Subject: Etch-time ramp and total time at constant depth per cycle

Dear colleague,

Your 20 µm slot through a 400 µm wafer at 1 µm pitch needs an etch step that lengthens linearly with depth. The total time then follows from a finite sum, and each parameter has one crossover.

PREMISES AND RAMP

Let z be the floor depth at the start of a cycle, w the constant slot width, p the depth gained per cycle and H = Np the final depth, with N an integer. Each cycle deposits polymer for a fixed time t_d at a floor rate D that does not depend on depth. The etch step first removes this film at rate S and then etches silicon at rate E. Gas switching takes no time, and both rates keep their start-of-cycle values through the cycle:

S = S₀/(1 + z/(wA_s)),  E = E₀/(1 + z/(wA_c)).

A_s and A_c are the aspect ratios z/w at which the two rates have halved. Clearing takes D t_d/S, so the silicon gain is p = E(t_e − D t_d/S), and

t_e(z) = D t_d/S + p/E.

Write u = D t_d/S₀ and v = p/E₀ for the clearing and silicon times at the surface. Then

t_e(z) = u + v + gz,  g = u/(wA_s) + v/(wA_c).

TOTAL TIME

The cycles start at z = 0, p, …, (N−1)p, whose mean is (H−p)/2. Summing t_d + t_e gives

T_N = N[t_d + u + v + g(H−p)/2].

For many cycles H − p becomes H, and

T = (H/p)(t_d + U + V),
U = u[1 + H/(2wA_s)],  V = v[1 + H/(2wA_c)].

The difference is T − T_N = gH/2, half the rise of t_e between the surface and H. Since gH/2 = (U−u) + (V−v) is smaller than t_d + U + V, the relative difference is below 1/N.

If E instead follows the floor within each cycle, the silicon times add up to the integral of dz/E from 0 to H. That equals NV for every N, so the finite-N correction then comes from clearing alone.

DIMENSIONAL ANALYSIS

Polymer thickness and silicon depth are never added, so they count as separate dimensions beside time. The widths enter through wA_s and wA_c. Nine quantities (T, H, p, t_d, D, S₀, E₀, wA_s, wA_c) and three dimensions leave six groups:

T/t_d, N = H/p, r = D/S₀, q = p/(E₀t_d), x_s = H/(wA_s), x_c = H/(wA_c).

The many-cycle law becomes

T/t_d = N[1 + r(1 + x_s/2) + q(1 + x_c/2)].

Two scalings follow. Enlarging H and w by the same factor, with all else fixed, enlarges T by that factor. Changing p and t_d by the same factor leaves T unchanged.

NUMBERS FOR YOUR SLOT

No rates were measured, so I use a model process with these assumed parameters: t_d = 3 s, D = 10 nm/s, S₀ = 20 nm/s, E₀ = 0.25 µm/s, A_s = 10 and A_c = 40. All times and crossovers below belong to this model.

At the surface, clearing takes 1.50 s and silicon etching 4 s. The etch step grows from 5.50 s in the first cycle to 10.5 s in the last, by 0.0125 s per cycle. The average cycle contains 3 s of deposition, 3 s of clearing and 5 s of silicon etching. Hence T = 4400 s, or 73.3 minutes. The finite sum is shorter by 2.50 s.

SHALLOW AND DEEP

The ramp itself has two regimes. Near the surface t_e = (u+v)(1 + z/z₁), and far down t_e = gz(1 + z₁/z), with z₁ = (u+v)/g. This z₁ is a weighted harmonic mean of wA_s and wA_c and therefore lies between them. Here z₁ = 440 µm, deeper than the wafer, so the etch time does not double on the way through.

Clearing and silicon etching take equal times at

z₂ = (v−u)/[u/(wA_s) − v/(wA_c)],

provided this is positive. Here it is 1000 µm, so silicon etching remains the longer part throughout the wafer.

The total time crosses over at another depth. Factoring T gives

T = (H/p)(t_d + u + v)(1 + H/H₁),  H₁ = 2(t_d + u + v)/g.

For H ≪ H₁ the time is linear in H, with relative correction H/H₁. For H ≫ H₁ it tends to gH²/(2p), with relative correction H₁/H. The local exponent is

d ln T/d ln H = 1 + H/(H + H₁),

which rises from 1 to 2 and passes 3/2 at H = H₁. Since H₁ = 2z₁ + 2t_d/g, the total time crosses over at more than twice the depth at which the etch step doubles. In the model H₁ = 1360 µm and your exponent is 1.23.

THE OTHER PARAMETERS

With the rest held fixed, T has the form a + bx with positive a and b, where x is the parameter or its reciprocal. For small x, T = a(1 + x/x₁). For large x, T = bx(1 + x₁/x). The crossover x₁ = a/b is where the two parts are equal. Each bracket ends after its first correction because T is linear in x. In the expressions below, the parameter's own value cancels from its crossover.

Deposition time t_d
  small: HV/p
  large: (H/p)(t_d + U)
  crossover: t_d V/(t_d + U) = 2.50 s

Pitch p, with t_d fixed
  small: (H/p)(t_d + U)
  large, but still p ≪ H: HV/p
  crossover: p(t_d + U)/V = 1.20 µm

Silicon rate E₀
  small: HV/p
  large: (H/p)(t_d + U)
  crossover: E₀V/(t_d + U) = 0.208 µm/s

Rate ratio D/S₀
  small: (H/p)(t_d + V)
  large: HU/p
  crossover: (D/S₀)(t_d + V)/U = 1.33
  This means D = 26.7 nm/s at the assumed S₀, or S₀ = 7.50 nm/s at the assumed D.

Slot width w
  small: gH²/(2p), which varies as 1/w
  large: (H/p)(t_d + u + v)
  crossover: w(gH/2)/(t_d + u + v) = 5.88 µm

Clearing lag A_s
  small: (H/p)(U − u), which varies as 1/A_s
  large: (H/p)(t_d + u + V)
  crossover: A_s(U − u)/(t_d + u + V) = 1.58

Silicon lag A_c
  small: (H/p)(V − v), which varies as 1/A_c
  large: (H/p)(t_d + U + v)
  crossover: A_c(V − v)/(t_d + U + v) = 4

WHAT THIS MEANS FOR THE RECIPE

The model slot is wider than its crossover width, and H is below H₁, so the depth-independent part of the cycle outweighs the lag. The pitch is below its crossover, so deposition and clearing together take longer than silicon etching.

At fixed t_d, doubling the pitch would cut T from 4400 s to 3200 s. Further increases approach the silicon-only time HV/p = 2000 s, as long as many cycles remain. If you double t_d together with the pitch, the many-cycle time does not change at all. To save time through the pitch, t_d must therefore grow by a smaller factor than p.

How much time can a larger pitch save if t_d stays fixed? The plot shows the many-cycle time T and its two limits against p, for H = 400 µm, w = 20 µm, t_d = 3 s and the other model parameters unchanged. T falls steeply below the crossover at p = 1.20 µm, where the two limits intersect, and flattens above it towards the silicon-only time, so each further increase in pitch saves less.

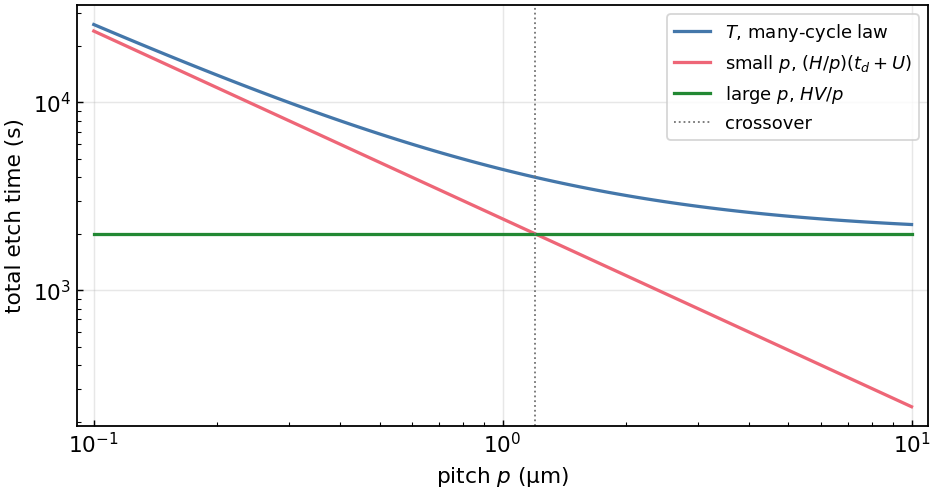

